# Peak of the sodium-ion transient in an oxide with an unlimited source

Dear colleague,

When a voltage $V$ is switched onto an oxide of thickness $L$ whose contaminated interface supplies mobile ions without limit, the current climbs to a cusp and then drops. The cusp lies at

$$t_p=2\left(1-e^{-1/2}\right)\frac{L^2}{\mu V},\qquad J_p=\frac{e}{2}\,\frac{\varepsilon\mu V^2}{L^3}.$$

Here $\mu$ is the ion mobility, $\varepsilon$ the permittivity of the oxide, $J$ the current per area, and $e$ the base of natural logarithms. The elementary charge is written $q$. The two prefactors are 0.787 and 1.36. I derive both below, and I also show that no later current reaches the height of the cusp.

## 1. Premises

1. The oxide fills $0<x<L$ between two plane electrodes, and every quantity depends on $x$ and $t$ alone. The contaminated interface is at $x=0$, the collecting electrode at $x=L$. Field $E$ and current $J$ count as positive towards the collector.
2. Before $t=0$ the oxide contains no charge and no field. At $t=0$ the voltage steps to the constant value $V>0$. The charging pulse at the instant $t=0$ is excluded, so "current" means the current at $t>0$.
3. The mobile charge consists of positive ions with density $\rho$ (charge per volume) and drift velocity $\mu E$, where $\mu$ is constant. There is no diffusion, no trapping and no fixed charge, and $\varepsilon$ is uniform.
4. The source is unlimited: the ion density available at $x=0$ is taken to infinity. The ion current $\mu\rho E$ at $t>0$ is finite, so the field at the source must vanish, $E(0,t)=0$.
5. An ion that reaches $x=L$ joins the charge on the collector plane and no longer contributes to the field inside the oxide.

## 2. Equations in scaled form

Gauss's law and conservation of charge read

$$\varepsilon\,\frac{\partial E}{\partial x}=\rho,\qquad \frac{\partial\rho}{\partial t}+\frac{\partial(\mu\rho E)}{\partial x}=0 .$$

Inserting the first into the second gives $\partial_x\left(\mu\rho E+\varepsilon\,\partial_tE\right)=0$. The sum of ion current and displacement current is therefore the same at every $x$, and it equals the current $J(t)$ that you measure in the external circuit.

I now use the scaled quantities

$$\xi=\frac{x}{L},\quad \tau=\frac{\mu V t}{L^2},\quad g=\frac{EL}{V},\quad r=\frac{\rho L^2}{\varepsilon V},\quad j=\frac{JL^3}{\varepsilon\mu V^2}.$$

The equations become

$$r=\frac{\partial g}{\partial\xi},\qquad j(\tau)=r g+\frac{\partial g}{\partial\tau},\qquad g(0,\tau)=0,\qquad \int_0^1 g\,d\xi=1 .$$

The last condition is the applied voltage. An ion moves according to $d\xi/d\tau=g$.

## 3. The collector field fixes the current

Write $G(\tau)=g(1,\tau)$ for the scaled field at the collector. Integrate the current equation over the thickness. The left side is $j$, because $j$ does not depend on $\xi$. The displacement term gives the time derivative of $\int_0^1 g\,d\xi=1$, which is zero. With $r=\partial g/\partial\xi$ the remaining term is a total derivative:

$$j=\int_0^1 g\,\frac{\partial g}{\partial\xi}\,d\xi=\frac{G^2-g(0,\tau)^2}{2}=\frac{G^2}{2}.$$

This holds at all $\tau>0$, before and after ions reach the collector. Since $r\ge0$, the field does not decrease with $\xi$. Its mean is 1, so its largest value satisfies $G\ge1$, and $j$ is positive throughout.

## 4. Before the first ions arrive

The leading ions are at $\xi_f(\tau)$. Ahead of them there is no charge, so the field there is uniform and equals $G$. At the collector $r=0$, and the current equation reduces to $j=dG/d\tau$. Together with section 3,

$$\frac{dG}{d\tau}=\frac{G^2}{2}.$$

Immediately after switching, the released ions have not yet moved away from $\xi=0$. The whole voltage then drops across a uniform field, so $G(0^+)=1$. Separating variables gives $1-1/G=\tau/2$, that is,

$$G=\frac{1}{1-\tau/2},\qquad j=\frac{1}{2\,(1-\tau/2)^2}.$$

The current starts at $j=1/2$ and rises. The leading ions move in the field $G$, so

$$\xi_f=\int_0^\tau\frac{d\tau'}{1-\tau'/2}=-2\ln\left(1-\frac{\tau}{2}\right).$$

They reach the collector when $\xi_f=1$, which means $1-\tau/2=e^{-1/2}$. Hence

$$\tau_1=2\left(1-e^{-1/2}\right),\qquad G(\tau_1)=e^{1/2},\qquad j(\tau_1)=\frac{e}{2}.$$

It remains to show that the current turns down at $\tau_1$ and stays below this value. For that we need the ion density at the collector after $\tau_1$.

## 5. The density of an ion group follows from its age

Along the path of an ion, the field it feels changes at the rate

$$\frac{dg}{d\tau}=\frac{\partial g}{\partial\tau}+g\,\frac{\partial g}{\partial\xi}=j(\tau).$$

Define $Q(\tau)=\int_0^\tau j\,d\tau'$. There are two groups of ions.

**Ions released at the instant of switching.** The field must jump from 0 at the source to 1 just in front of it. By Gauss's law this takes a thin sheet of scaled charge 1 at $\xi=0$. Label each ion in the sheet by its initial field $s$, with $0\le s\le1$. Ions with labels between $s$ and $s+ds$ carry the charge $ds$. Integrating the field along the path, and then the velocity, gives

$$g=s+Q(\tau),\qquad \xi=s\tau+\int_0^\tau Q\,d\tau'.$$

Neighbours with labels differing by $ds$ are separated by $\tau\,ds$. The density is charge over separation, $r=1/\tau$.

**Ions released later, at time $\sigma>0$.** They start with $g=0$, so

$$g=Q(\tau)-Q(\sigma),\qquad \xi=\int_\sigma^\tau\left[Q(\tau')-Q(\sigma)\right]d\tau'.$$

At $\xi=0$ the field stays zero and the displacement current vanishes. The source therefore emits the charge $j(\sigma)\,d\sigma$ during $d\sigma$. Differentiating the position with respect to $\sigma$, where the contribution of the lower limit is zero, yields

$$\frac{\partial\xi}{\partial\sigma}=-(\tau-\sigma)\,j(\sigma).$$

Charge over separation is now $r=1/(\tau-\sigma)$.

Both groups obey one rule. With $a$ the time an ion has spent in the oxide,

$$r=\frac{1}{a}.$$

The separations keep their sign, so ions do not overtake one another. The age $a$ of the ions leaving at the collector is continuous in time: it equals $\tau$ for the first group and $\tau-\sigma$ for the second, and the two agree at $\sigma=0$.

## 6. The profile returns the applied voltage

Before arrival, $Q=G-1$, and the complete field profile is known. This permits a check of the solution. The three regions contribute to $\int_0^1g\,d\xi$ as follows.

The ions released later contribute

$$I_1=\int_0^\tau\left[G(\tau)-G(\sigma)\right](\tau-\sigma)\,j(\sigma)\,d\sigma .$$

Use $j(\sigma)=dG/d\sigma$ and integrate by parts:

$$I_1=\frac{\tau(G-1)^2}{2}-\frac12\int_0^\tau\left[G(\tau)-G(\sigma)\right]^2d\sigma .$$

With $\int_0^\tau G\,d\sigma=\xi_f$ and $\int_0^\tau G^2d\sigma=2(G-1)$ this becomes

$$I_1=\tau\left(\tfrac12-G\right)+G\xi_f-G+1 .$$

The ions of the initial sheet occupy a region of width $\tau$, in which the field rises linearly from $G-1$ to $G$. They contribute $I_2=\tau\left(G-\tfrac12\right)$. The region free of ions contributes $I_3=(1-\xi_f)G$. The sum is

$$I_1+I_2+I_3=1,$$

as the voltage condition demands.

## 7. The current has a cusp at the first arrival

After $\tau_1$ ions of age $a$ pass the collector plane, and the density there is $1/a$. The current equation at $\xi=1$, with $j=G^2/2$, reads

$$\frac{dG}{d\tau}=\frac{G^2}{2}-\frac{G}{a}.$$

The field $G$ is continuous at $\tau_1$, because the charge density is finite there. Its slope is not continuous, since the last term appears suddenly with $a=\tau_1$. From $dj/d\tau=G\,dG/d\tau$ the slopes of the current on the two sides are

$$\left.\frac{dj}{d\tau}\right|_{\tau_1^-}=\frac{e^{3/2}}{2},\qquad \left.\frac{dj}{d\tau}\right|_{\tau_1^+}=\frac{e^{3/2}}{2}-\frac{e}{\tau_1}=\frac{e\left(\sqrt e-2\right)}{\tau_1}.$$

The last equality uses $e^{1/2}\tau_1/2=e^{1/2}-1$. Because $\sqrt e<2$, the second slope is negative. Numerically the slope jumps from 2.24 to −1.21. The current has a sharp local maximum at $\tau_1$.

The plot below shows the scaled current $j(\tau)$, which applies to any thickness, voltage and mobility. Up to $\tau_1$ it follows the formula of section 4, and beyond $\tau_1$ it solves the equation above with $a=\tau$, because ions of the initial sheet are still leaving throughout the range shown. The current climbs ever more steeply from 1/2 to $e/2$, turns down abruptly at the first arrival and then levels off below the cusp.

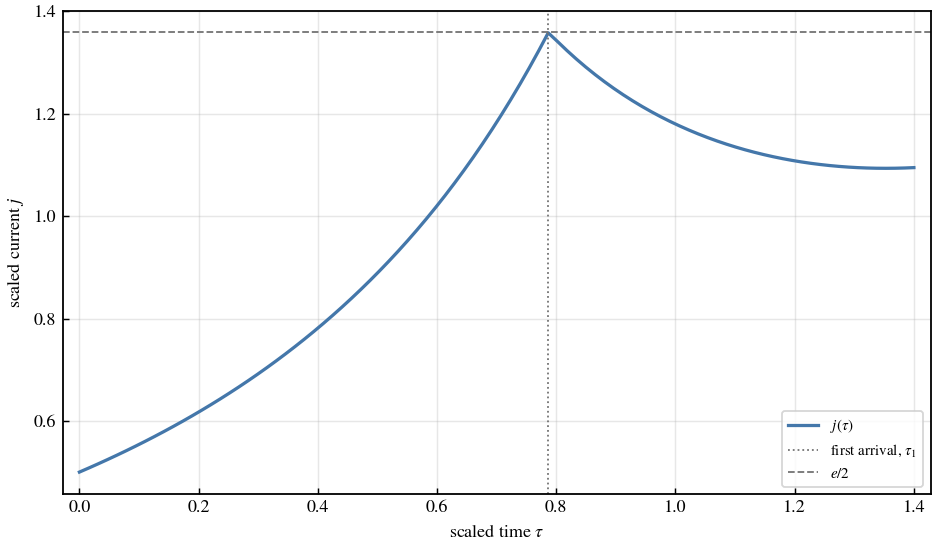

## 8. No later current reaches the cusp

Let $M=\sqrt e$, so that the cusp has $G=M$ and $j=M^2/2$. Suppose the current returned to this height, and let $\tau_*>\tau_1$ be the first time at which it did.

Just before $\tau_*$ we have $G<M$, so $G$ cannot be falling at $\tau_*$. The equation of section 7 then requires

$$\frac{M}{2}-\frac1a\ge0,\qquad\text{that is}\qquad a\ge\frac{2}{M}.$$

The ion leaving at $\tau_*$ has thus been in the oxide for at least the time $2/M$. Follow it backwards from the collector. Its field grows at the rate $j$, and up to $\tau_*$ the current has not exceeded $M^2/2$. Just before $\tau_*$ it was smaller. At a time $u$ before its exit, with $0<u\le2/M$, the ion therefore felt a field

$$g>M-\frac{M^2u}{2}.$$

The velocity equals $g$, so the distance covered during the last interval $2/M$ is greater than

$$\int_0^{2/M}\left(M-\frac{M^2u}{2}\right)du=2-1=1 .$$

But the oxide has scaled thickness 1, and the ion never moved backwards. This is a contradiction, so $\tau_*$ does not exist. Before $\tau_1$ the current rises, and after $\tau_1$ it stays below $e/2$. The cusp is the highest current at $t>0$.

## 9. Back to laboratory units

Undoing the scaling, $t=\tau L^2/(\mu V)$ and $J=j\,\varepsilon\mu V^2/L^3$, gives

$$\boxed{\,t_p=2\left(1-e^{-1/2}\right)\frac{L^2}{\mu V},\qquad J_p=\frac e2\,\frac{\varepsilon\mu V^2}{L^3}\,}$$

Three consequences are useful for reading a trace.

- The current just after switching is $J(0^+)=\varepsilon\mu V^2/(2L^3)$. The cusp is higher by the factor $e$, whatever the thickness, voltage and mobility.
- The mobility cancels from the product of the two coordinates of the cusp:
$$J_pt_p=\left(e-\sqrt e\right)\frac{\varepsilon V}{L}.$$
A trace that obeys the premises must satisfy this relation, and $t_p$ then gives the mobility.
- No ion has left the oxide before $t_p$. Gauss's law with zero field at the source gives the charge per area inside it at that time as $\varepsilon E(L,t_p)=\sqrt e\,\varepsilon V/L$. The interface must therefore have released
$$N_p=\frac{\sqrt e\,\varepsilon V}{qL}$$
singly charged ions per area. A smaller stock cannot sustain the unlimited source up to the cusp.

## 10. Illustration: Na⁺ from a contaminated SiO₂ interface

Take a model SiO₂ film of thickness 100 nm under 10 V, with Na⁺ at the positive electrode. I assume a relative permittivity of 3.9, an ion mobility of 10⁻⁹ cm²/(V s) at the temperature of the test, and an interface stock of 10¹⁴ ions per cm². The results below belong to this model film.

The two scales are

- time: $L^2/(\mu V)=$ 10 ms;
- current density: $\varepsilon\mu V^2/L^3=$ 3.45 × 10⁻⁵ A/cm².

Multiplying them by the two prefactors gives the cusp:

| Quantity | Value |
|---|---|
| Time of the cusp, $t_p$ | 7.87 ms |
| Current density just after switching, $J(0^+)$ | 1.73 × 10⁻⁵ A/cm² |
| Current density at the cusp, $J_p$ | 4.69 × 10⁻⁵ A/cm² |
| Ions released up to the cusp, $N_p$ | 3.55 × 10¹² per cm² |

The released ions amount to less than a tenth of the assumed stock, so the stock meets the necessary condition of section 9. For this film the model predicts a current that rises by the factor $e$ during the first 7.87 ms, peaks at 4.69 × 10⁻⁵ A/cm² as the first Na⁺ ions reach the collector, and stays below that value afterwards.